# Which distortions are stationary for an orbital triplet coupled to both e and t₂ modes?

**Question.** I model the positive vacancy in silicon by the four dangling orbitals that point into the empty site, at tetrahedral symmetry $T_d$. This leaves one electron in a $t_2$ level, which couples linearly to $e$ and $t_2$ distortions. How do I find all stationary points of the lowest energy sheet? Which of them are minima, and what happens when the tetragonal and trigonal stabilisation energies coincide?

---

## Answer

For unequal stabilisation energies there are 3 tetragonal, 4 trigonal and 6 orthorhombic stationary points. Their energies follow from one function on the unit sphere, which also settles which are minima. At equal stabilisation energies this function is constant, and the minima form a continuous two-dimensional trough.

### 1. The electronic triplet

Let every pair of the four dangling orbitals be coupled by the same matrix element $-t$, with $t>0$. The symmetric combination has energy $-3t$, and the three combinations orthogonal to it have energy $+t$, both relative to the orbital energy. The permutation characters of the four orbitals under the classes $(E, C_3, C_2, S_4, \sigma_d)$ are $(4,1,0,0,2)$, which is $A_1+T_2$. The singlet is therefore $a_1$ and the triplet is $t_2$.

The neutral vacancy contributes one electron per orbital. Removing one leaves three: two fill $a_1$ and one occupies $t_2$.

The premises for the rest are:

- the $t_2$ triplet is isolated, so its mixing with other levels is left out;
- spin–orbit coupling is left out, so each orbital sheet has a twofold spin degeneracy;
- the nuclei are treated as classical coordinates;
- the coupling is linear, the elastic energy is harmonic, and one $e$ pair and one $t_2$ triple of coordinates are kept.

### 2. Which modes couple, and how

Take real basis states $|x\rangle,|y\rangle,|z\rangle$, which transform like the vector components. Without spin–orbit coupling, the coupling matrix in this basis is real and symmetric. It therefore belongs to the symmetric square of $T_2$, whose character is

$$
\chi_{\rm sym}(g)=\tfrac12\left[\chi(g)^2+\chi(g^2)\right].
$$

With $\chi_{T_2}=(3,0,-1,-1,1)$ this gives $(6,0,2,0,2)$, the sum of the characters of $A_1$, $E$ and $T_2$:

$$
[T_2^2]=A_1+E+T_2 .
$$

The $A_1$ part multiplies the identity matrix. It shifts all three states together, so its coordinate can be minimised separately and the resulting constant put into the energy zero.

For $E$ take

$$
W_\theta=\begin{pmatrix}-\frac12&0&0\\0&-\frac12&0\\0&0&1\end{pmatrix},\qquad
W_\epsilon=\begin{pmatrix}\frac{\sqrt3}{2}&0&0\\0&-\frac{\sqrt3}{2}&0\\0&0&0\end{pmatrix},
$$

and for $T_2$

$$
W_\xi=|y\rangle\langle z|+|z\rangle\langle y|,\quad
W_\eta=|z\rangle\langle x|+|x\rangle\langle z|,\quad
W_\zeta=|x\rangle\langle y|+|y\rangle\langle x| .
$$

Let the coordinates $Q_i$ transform like the matrices with the same index. Since $E$ and $T_2$ each occur once in the symmetric square, Schur's lemma leaves one coupling constant for each. The Hamiltonian on the triplet is

$$
H(Q)=\tfrac12K_E(Q_\theta^2+Q_\epsilon^2)+\tfrac12K_T(Q_\xi^2+Q_\eta^2+Q_\zeta^2)+V(Q),
$$

$$
V(Q)=F_E(Q_\theta W_\theta+Q_\epsilon W_\epsilon)+F_T(Q_\xi W_\xi+Q_\eta W_\eta+Q_\zeta W_\zeta),
$$

with $K_E,K_T>0$ and $F_E,F_T\neq0$. The scalar elastic terms multiply the identity.

### 3. Exchanging the order of minimisation

Since $V$ is real and symmetric, real unit vectors $n=(a,b,c)$ suffice for its eigenstates. Write $K_i,F_i$ for the constants belonging to coordinate $i$, and define

$$
G(n,Q)=\sum_i\left[\tfrac12K_iQ_i^2+F_iQ_i\,w_i(n)\right],\qquad w_i(n)=n^{\mathsf T}W_in .
$$

The lowest sheet is $U(Q)=\min_n G(n,Q)$. At fixed $n$, on the other hand, $G$ is a convex quadratic function of $Q$ with its minimum at

$$
Q_i(n)=-\frac{F_i}{K_i}w_i(n). \tag{1}
$$

Inserting this gives

$$
\varepsilon(n)=\min_Q G(n,Q)=-\sum_i\frac{F_i^2}{2K_i}\,w_i(n)^2. \tag{2}
$$

**Both descriptions have the same stationary points.** Suppose a sheet is nondegenerate at $Q$, with eigenvector $n$. By the Hellmann–Feynman theorem its slope is $K_iQ_i+F_iw_i(n)$, so stationarity is equation (1) together with $Vn=\lambda n$. Conversely, when $\varepsilon(n)$ is differentiated, the change of $Q(n)$ does not contribute, because $\partial G/\partial Q_i=0$ there. The remaining gradient is twice the vector $V(Q(n))\,n$. It has no component tangent to the sphere exactly when $n$ is an eigenvector of $V(Q(n))$.

**Different axes give different distortions.** The five matrices $W_i$ and the identity span all real symmetric $3\times3$ matrices. The numbers $w_i(n)$ and the norm therefore determine $nn^{\mathsf T}$, hence $n$ up to sign. Thus $Q(n)=Q(n')$ holds only for $n'=\pm n$.

**No minimum hides at a degeneracy.** Suppose $Q_0$ is a local minimum of $U$ where the lowest eigenvalue is degenerate. For every unit vector $n$ in that eigenspace and every nearby $Q$,

$$
G(n,Q)\ge U(Q)\ge U(Q_0)=G(n,Q_0).
$$

So $Q_0$ minimises the convex function $G(n,\cdot)$, and $Q_0=Q(n)$. Two nonparallel vectors of the eigenspace would then give the same distortion, which has just been excluded.

### 4. The energy on the sphere

Let $s=a^2b^2+b^2c^2+c^2a^2$. Normalisation gives $a^4+b^4+c^4=1-2s$. For the $e$ part,

$$
\begin{aligned}
w_\theta^2+w_\epsilon^2
&=\left(c^2-\tfrac12a^2-\tfrac12b^2\right)^2+\tfrac34(a^2-b^2)^2\\
&=a^4+b^4+c^4-s=1-3s .
\end{aligned}
$$

For the $t_2$ part, $w_\xi=2bc$, $w_\eta=2ca$ and $w_\zeta=2ab$, so

$$
w_\xi^2+w_\eta^2+w_\zeta^2=4s .
$$

Define

$$
E_E=\frac{F_E^2}{2K_E},\qquad E_T=\frac{2F_T^2}{3K_T}.
$$

Then $F_T^2/(2K_T)=\tfrac34E_T$, and equation (2) becomes

$$
\boxed{\;\varepsilon(n)=-E_E(1-3s)-3E_Ts=-E_E+3(E_E-E_T)\,s\;} \tag{3}
$$

Both $s$ and $1-3s=w_\theta^2+w_\epsilon^2$ are nonnegative, so $0\le s\le\frac13$.

### 5. All stationary points for $E_E\neq E_T$

By (3), the stationary points of $\varepsilon$ are those of $s=\frac12(1-a^4-b^4-c^4)$ on the sphere. With a Lagrange multiplier $\mu$, each component $n_i$ satisfies

$$
n_i(n_i^2-\mu)=0 .
$$

Each component is zero, or has the same magnitude as every other nonzero component. One, two or three components can be nonzero. Counting $n$ and $-n$ once gives the complete list:

| Type | Representative $n$ | Number | $s$ | Energy |
|---|---|---:|---:|---|
| tetragonal | $(0,0,1)$ | 3 | $0$ | $-E_E$ |
| trigonal | $(1,1,1)/\sqrt3$ | 4 | $\frac13$ | $-E_T$ |
| orthorhombic | $(1,1,0)/\sqrt2$ | 6 | $\frac14$ | $-\frac14E_E-\frac34E_T$ |

The operations of $T_d$ that keep the line through $n$ form $D_{2d}$, $C_{3v}$ and $C_{2v}$ respectively. These are the symmetries of the distorted configurations.

It remains to check that each $n$ is the *lowest* eigenvector at its own distortion.

**Tetragonal.** Equation (1) gives $Q_\theta=-F_E/K_E$, with the other coordinates zero. Hence

$$
V=-\frac{F_E^2}{K_E}W_\theta=E_E\,\mathrm{diag}(1,1,-2).
$$

The state $|z\rangle$ is lowest, and the other two lie $3E_E$ above it.

**Trigonal.** Now $Q_\xi=Q_\eta=Q_\zeta=-2F_T/(3K_T)$ and $Q_\theta=Q_\epsilon=0$, so

$$
V=-E_T(W_\xi+W_\eta+W_\zeta).
$$

The electronic energies are $-2E_T$ on $(1,1,1)/\sqrt3$ and $E_T$ on the plane orthogonal to it.

**Orthorhombic.** Here $Q_\theta=F_E/(2K_E)$ and $Q_\zeta=-F_T/K_T$, so

$$
V=E_EW_\theta-\tfrac32E_TW_\zeta .
$$

Its eigenvalues are $-\frac12E_E-\frac32E_T$ on $(1,1,0)/\sqrt2$, $-\frac12E_E+\frac32E_T$ on $(1,-1,0)/\sqrt2$, and $E_E$ on $|z\rangle$. The first is the lowest for positive $E_E,E_T$.

All thirteen points therefore lie on the lowest sheet, and the lowest eigenvalue is nondegenerate at each.

### 6. Minima, saddles and their curvature

The absolute minimum follows directly from

$$
\min_QU(Q)=\min_n\varepsilon(n)=-\max(E_E,E_T),
$$

because (3) is linear in $s$. The local character needs second derivatives. Along the great circle $n\cos\delta+t\sin\delta$, with $t$ a unit vector orthogonal to $n$,

$$
\left.\frac{d^2s}{d\delta^2}\right|_{0}=2\sum_in_i^4-6\sum_in_i^2t_i^2 .
$$

Multiplying by $3(E_E-E_T)$ gives the principal curvatures of $\varepsilon$:

- $6(E_E-E_T)$ in both directions at a tetragonal point;
- $-4(E_E-E_T)$ in both directions at a trigonal point;
- $-6(E_E-E_T)$ along $t=(1,-1,0)/\sqrt2$ and $3(E_E-E_T)$ along $t=(0,0,1)$ at the orthorhombic point.

These signs carry over to the sheet in the five-dimensional space of $Q$. Let $u$ denote two tangent coordinates on the sphere and $v$ the five changes of $Q$. To second order,

$$
G=G_0+\tfrac12u^{\mathsf T}Au+u^{\mathsf T}Bv+\tfrac12v^{\mathsf T}Cv .
$$

The block $C$ is positive definite because it contains $K_E$ and $K_T$. The block $A$ is positive definite because $n$ is the nondegenerate lowest eigenvector. Minimising over $v$ leaves the Hessian $A-BC^{-1}B^{\mathsf T}$ of $\varepsilon$. Minimising over $u$ leaves the Hessian $C-B^{\mathsf T}A^{-1}B$ of $U$. Completing the square in either order is a congruence of the same quadratic form. By Sylvester's law of inertia, the two Hessians have equally many negative and equally many zero eigenvalues.

| Case | Tetragonal | Trigonal | Orthorhombic |
|---|---|---|---|
| $E_E>E_T$ | minima | saddles, two descending directions | saddles, one descending direction |
| $E_E<E_T$ | saddles, two descending directions | minima | saddles, one descending direction |

So an orthorhombic point is not a minimum when the two stabilisation energies differ.

A direct calculation confirms one of these signs. Starting from the orthorhombic distortion above, add $Q_\epsilon=q$. This couples the two combinations of $|x\rangle$ and $|y\rangle$, and near $q=0$ the sheet is

$$
U(q)=\text{const}+\tfrac12K_Eq^2-\sqrt{\left(\tfrac32E_T\right)^2+\tfrac34F_E^2q^2}.
$$

Differentiating twice gives

$$
U''(0)=K_E-\frac{F_E^2}{2E_T}=K_E\left(1-\frac{E_E}{E_T}\right). \tag{4}
$$

For $E_E>E_T$ this is the descending direction.

### 7. The trough at $E_E=E_T$

Put $E_E=E_T=E_J$. Equation (3) becomes $\varepsilon(n)=-E_J$ for every $n$. Each distortion $Q(n)$ is then an absolute minimum, since $U(Q(n))\le\varepsilon(n)=-E_J$ while $-E_J$ is the lowest value of $U$.

The distortions form a continuous surface. Its points correspond to the sphere with $n$ and $-n$ identified. For a nonzero tangent vector $t$, the change $tn^{\mathsf T}+nt^{\mathsf T}$ of $nn^{\mathsf T}$ is nonzero, so both tangent directions produce independent changes of $Q$. The trough is therefore two-dimensional. The tetragonal, trigonal and orthorhombic points all lie on it, so here the orthorhombic points do belong to the absolute minima, as members of a continuum.

### 8. Numerical illustration: a model of the positive silicon vacancy

Use displacement coordinates in Å and these assumed parameters of the vacancy model:

- $K_E=$ 8 eV/Å² and $F_E=$ 2 eV/Å;
- $K_T=$ 10 eV/Å² and $F_T=$ 1.5 eV/Å.

The definitions give $E_E=$ 0.250 eV and $E_T=$ 0.150 eV. Adding the elastic energy to the lowest eigenvalue of $V$ gives:

| Point | Elastic energy (eV) | Lowest eigenvalue of $V$ (eV) | Sum (eV) |
|---|---:|---:|---:|
| tetragonal | 0.250 | −0.500 | −0.250 |
| trigonal | 0.150 | −0.300 | −0.150 |
| orthorhombic | 0.175 | −0.350 | −0.175 |

Since $E_E>E_T$, the three tetragonal distortions are the minima. Each has amplitude $|Q|=|F_E|/K_E=$ 0.250 Å. The orthorhombic saddle lies

$$
\Delta=E_E-\left(\tfrac14E_E+\tfrac34E_T\right)=\tfrac34(E_E-E_T)
$$

above them, which is 0.0750 eV. Its curvature along $Q_\epsilon$, from (4), is −5.33 eV/Å².

Two tetragonal minima can be joined without exceeding this saddle energy. Follow $Q(n)$ for $n=(\cos\varphi,\sin\varphi,0)$ from $\varphi=0$ to $\pi/2$. Then $s=\frac14\sin^2(2\varphi)$, and

$$
U(Q(n))\le\varepsilon(n)=-E_E+\Delta\sin^2(2\varphi)\le-E_E+\Delta .
$$

With $K_E$, $F_E$ and $K_T$ held fixed, the model reaches the trough when

$$
|F_T|=\sqrt{\tfrac32K_TE_E},
$$

which is 1.94 eV/Å. These energies and distortions are results of the assumed model, not measured properties of silicon.

The energies of the tetragonal, trigonal and orthorhombic points are compared as $|F_T|$ varies, with $K_E=$ 8 eV/Å², $F_E=$ 2 eV/Å and $K_T=$ 10 eV/Å² held fixed. The tetragonal points are lowest below $|F_T|=$ 1.94 eV/Å and the trigonal points above it, while the orthorhombic energy lies between the other two on either side. All three energies meet at the trough.

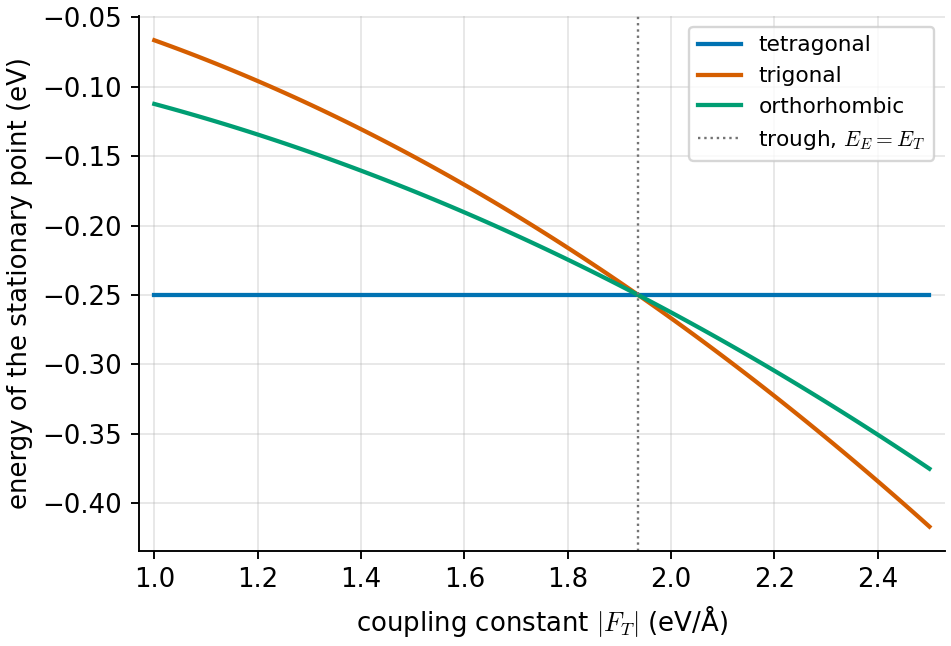

